# Cell sigma required by array yield

An array without repair works when every one of its $N$ cells works. This page derives how many standard deviations of margin each cell must have for a target yield $Y$, and how that number scales.

With $\lambda=-\ln Y$ and $L=\ln(N/\lambda)$, the required sigma number $\beta$ for large $L$ is

$$\beta^2 = 2L-\ln(4\pi L)+\frac{\ln(4\pi L)-2}{2L}+O\!\left(\frac{\ln^2 L}{L^2}\right).$$

The first two terms are the leading tail result, and the third is its first correction.

## Model and conventions

- Each cell has a margin $m$, a voltage. The cell fails when $m<0$.
- The margins are independent and Gaussian, with the same mean $\mu$ and standard deviation $\sigma$.
- The sigma number is $\beta=\mu/\sigma$.
- The standard normal density is $\varphi(t)=e^{-t^2/2}/\sqrt{2\pi}$, and $\Phi(t)$ is its integral from $-\infty$ to $t$.
- "ln" is the natural logarithm.

The failure probability of one cell is $p=\Phi(-\beta)$. Independence gives

$$Y=(1-p)^N=\Phi(\beta)^N .$$

The yield rises strictly with $\beta$, so the $\beta$ that solves this equation is the smallest one that meets the target.

## Dimensional analysis

Of the four quantities $\mu,\sigma,N,Y$, two carry the unit volt and two are pure numbers. Voltage can enter through the ratio $\mu/\sigma$ alone, so $\beta$ is a function of $N$ and $Y$.

The yield equation removes one more variable. Taking the $N$-th root gives

$$\Phi(\beta)=e^{-q},\qquad q=\frac{\lambda}{N}=\frac{-\ln Y}{N}.$$

Thus $\beta$ depends on the single group $q$, and $L=-\ln q$. Multiplying $N$ by $k$ has the same effect as dividing $\lambda$ by $k$. In particular, $k$ identical arrays with a joint yield target $Y^k$ need the same $\beta$ as one array with target $Y$.

## Small q: large arrays or high yield

**Step 1: from yield to failure probability.** Expanding the exponential,

$$p=1-e^{-q}=q-\frac{q^2}{2}+\dots,\qquad -\ln p=L+\frac q2+O(q^2).$$

The leading term is the rule $N\Phi(-\beta)=-\ln Y$.

**Step 2: the Gaussian tail.** Write $\varphi(t)=t\varphi(t)/t$ and integrate by parts twice:

$$\Phi(-\beta)=\int_\beta^\infty\varphi(t)\,dt=\frac{\varphi(\beta)}{\beta}\left[1-\frac1{\beta^2}+O(\beta^{-4})\right].$$

**Step 3: take the logarithm.** With $x=\beta^2$, multiplying $-\ln p$ by 2 gives

$$x+\ln(2\pi x)+\frac2x+O(x^{-2})=2L+q+O(q^2).$$

Since $q=e^{-L}$ falls faster than any power of $1/L$, it drops out of an expansion in $1/L$.

**Step 4: iterate.** The first approximation is $x=2L$. Inserting it in the logarithm gives $x=2L-\ell$ with $\ell=\ln(4\pi L)$. Inserting that once more gives

$$\ln(2\pi x)=\ell+\ln\!\left(1-\frac{\ell}{2L}\right)+\dots=\ell-\frac{\ell}{2L}+\dots,\qquad \frac2x=\frac{2}{2L}+\dots$$

Subtracting both from $2L$ leaves the three-term result at the top of the page.

**Slope.** Differentiating the equation of Step 3, without the exponentially small $q$, gives

$$\frac{d\beta^2}{dL}=2\left[1-\frac1{\beta^2}+O(\beta^{-4})\right].$$

Doubling $N$ adds $\ln2$ to $L$, and therefore adds about $2\ln2\,(1-1/\beta^2)$ to $\beta^2$.

## Moderate and large q: low yield per cell

**Centre.** At $q=\ln2$ half of the cells fail and $\beta=0$. Near this point define $s=\sqrt{2\pi}\,(e^{-q}-\tfrac12)$. The integral of $\varphi$ from 0 to $\beta$ gives $s=\beta-\beta^3/6+\dots$, and inversion gives

$$\beta=s+\frac{s^3}{6}+O(s^5).$$

**Large $q$.** Here $\beta$ is negative, and $\Phi(-|\beta|)=e^{-q}$. This is the tail equation again, with $q$ in the place of $L$:

$$\beta=-\sqrt{2q-\ln(4\pi q)+\frac{\ln(4\pi q)-2}{2q}+\dots}$$

A negative $\beta$ means that the yield target is met even with a negative mean margin.

## Each parameter in turn

**Number of cells $N$.** For large $N$ at fixed $Y$, the small-$q$ result applies and $\beta$ grows as $\sqrt{2\ln N}$ to leading order. The smallest array is $N=1$, where $\Phi(\beta)=Y$. For a yield of 0.99 this single cell needs $\beta=$ 2.326, and the three-term formula gives 2.317.

**Yield $Y$.** Near full yield set $\varepsilon=1-Y$. Then $\lambda=\varepsilon+\varepsilon^2/2+\dots$, so

$$L=\ln\frac N\varepsilon-\frac\varepsilon2+O(\varepsilon^2).$$

Full yield needs an infinite $\beta$, approached as the square root of a logarithm. For $Y\to0$ at fixed $N$, $q$ grows without bound and the large-$q$ result applies.

**Spread $\sigma$ at fixed $\mu>0$.** For small $\sigma$ the tail expansion gives

$$-\ln Y=\frac{N\sigma}{\sqrt{2\pi}\,\mu}\,e^{-\mu^2/2\sigma^2}\left[1-\frac{\sigma^2}{\mu^2}+O\!\left(\frac{\sigma^4}{\mu^4}\right)\right].$$

For large $\sigma$, expanding $\ln\Phi(\beta)$ about $\beta=0$ gives

$$\ln Y=-N\ln2+N\left[\sqrt{\frac2\pi}\,\frac\mu\sigma-\frac{\mu^2}{\pi\sigma^2}+O\!\left(\frac{\mu^3}{\sigma^3}\right)\right],$$

so the yield tends to $2^{-N}$.

**Mean margin $\mu$ at fixed $\sigma$.** The same two formulas hold, because $\mu$ and $\sigma$ enter through their ratio. Large $\mu$ corresponds to small $\sigma$, and $\mu\to0$ to large $\sigma$.

**Sensitivity.** Differentiating $\lambda=-N\ln\Phi(\beta)$ at fixed $N$ and $\mu$ gives

$$\frac{\partial\ln\lambda}{\partial\ln\sigma}=\frac{\beta\varphi(\beta)}{(1-p)\,q}=\beta^2+1+O(\beta^{-2}),$$

where the last form holds for small $q$. A small relative change in $\sigma$ is thus multiplied by about $\beta^2+1$ in $\lambda$.

## Where the crossovers lie

**Sign of the required margin.** The change of sign lies at $q=\ln2$, that is, at $N=\lambda/\ln2$ or $Y=2^{-N}$.

**Centre to tail.** The central expansion of $\tfrac12-p$ has the first relative correction $\beta^2/6$ in magnitude. The tail expansion of $p$ has $1/\beta^2$. We define the crossover as the point where the two are equal:

$$\beta_c=6^{1/4},\qquad q_c=-\ln\Phi(\beta_c).$$

The values are $\beta_c=$ 1.57 and $q_c=$ 0.0606. In terms of the separate parameters, the crossover lies at

- $N_c=\lambda/q_c$ for fixed yield;
- $-\ln Y_c=Nq_c$ for fixed array size;
- $\sigma_c=\mu/\beta_c$ for fixed mean margin;
- $\mu_c=\beta_c\sigma$ for fixed spread.

For a yield of 0.99, $N_c=$ 0.166. This is below 1, so every array with this target lies on the tail side.

$q$ alone sets the required $\beta$, so the plot varies only this group and compares the numerical solution with $\sqrt{2L}$, the three-term tail formula and the central expansion $s+s^3/6$. The three-term formula follows the solution closely at small $q$ and drops below it to the right of $q_c$, where the central expansion becomes the closer of the two. The curve $\sqrt{2L}$ stays above the solution over the whole range shown.

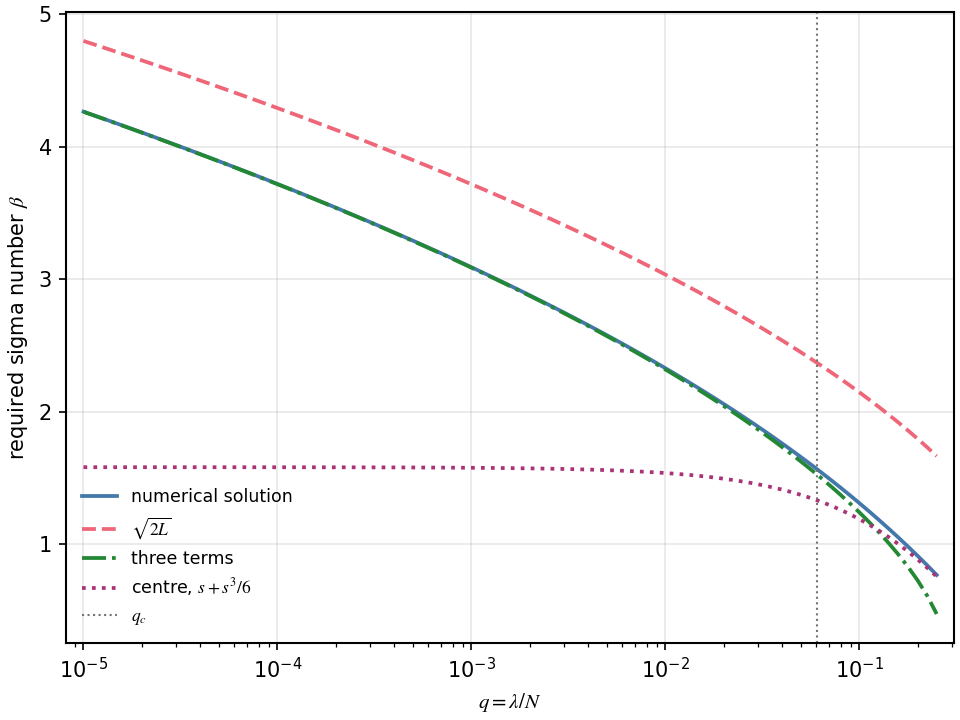

**High to low array yield.** At $\lambda=1$ the yield is $e^{-1}$. For $\lambda\ll1$ it is $Y=1-\lambda+\lambda^2/2-\dots$, and for $\lambda\gg1$ it is exponentially small. At fixed $\beta$, $q$ is fixed, so this crossover lies at $N_1=1/q$.

**Lower end of the two-term formula.** The expression $2L-\ln(4\pi L)$ increases for $L>\tfrac12$ and passes through zero at $L=$ 1.45. Above this value it gives a real, positive $\beta$.

## Numbers for a first-level cache

Take a cache of 32 kB with a yield target of 0.99. Here 1 kB means $2^{10}$ bytes of 8 bits, and only data bits are counted. The array then has $N=2^{18}$ cells, or 262144.

| Quantity | Value |
|---|---|
| $\lambda=-\ln Y$ | 0.01005 |
| $q=\lambda/N$ | 3.834 × 10⁻⁸ |
| $L=\ln(N/\lambda)$ | 17.08 |
| allowed cell failure probability $p$ | 3.834 × 10⁻⁸ |

The next table compares the approximations with the numerical solution of $\Phi(\beta)^N=Y$. Its last column is the yield obtained if the cells are built to the $\beta$ of that row.

| Formula for $\beta$ | $\beta$ | Resulting yield |
|---|---|---|
| $\sqrt{2L}$ | 5.8441 | 0.99933 |
| two terms | 5.3652 | 0.98945 |
| three terms | 5.3743 | 0.98998 |
| numerical solution | 5.3748 | 0.99000 |

The first row asks for more margin than the target needs. The two-term row asks for slightly less, and the third term removes most of that difference.

**Allowed spread.** For an assumed mean margin of 120 mV, the largest allowed spread is $\sigma_{\max}=\mu/\beta=$ 22.3 mV. This voltage belongs to the model; the value of $\beta$ does not depend on it.

**Error in the spread.** The sensitivity $\partial\ln\lambda/\partial\ln\sigma$ is 29.8. If $\sigma$ is larger than $\sigma_{\max}$ by a factor of 1.05, the yield is 0.961.

**Position of the crossovers.** At fixed $\mu$, the yield falls to $e^{-1}$ when $\sigma=$ 26.8 mV, which is 1.20 times $\sigma_{\max}$. The centre-to-tail crossover lies at $\sigma_c=$ 76.7 mV. With $\sigma$ held at $\sigma_{\max}$ instead, it lies at $\mu_c=$ 34.9 mV. For this array size it corresponds to $-\ln Y_c=$ 1.59 × 10⁴. At the required $\beta$, an array would reach $\lambda=1$ with $N_1=$ 2.61 × 10⁷ cells.

**Twice the cache.** Doubling $N$ at the same yield raises $\beta$ from 5.375 to 5.498. The increase in $\beta^2$ is 1.34, against 1.34 from the slope formula.

## Consequence for transistor area

Assume that the spread follows $\sigma=A/\sqrt S$, where $S$ is the gate area per cell and $A$ has the unit volt times length. Assume also that $A$ and $\mu$ do not change with $S$. Then $\beta=\mu\sqrt S/A$, and the required area is

$$S=\frac{A^2}{\mu^2}\,\beta^2\simeq\frac{A^2}{\mu^2}\left[2L-\ln(4\pi L)\right].$$

At fixed yield the area per cell grows logarithmically with the number of cells. For the doubled cache it rises by a factor of 1.047, and the total gate area $NS$ rises by a factor of 2.093. Both factors are independent of $A$ and $\mu$.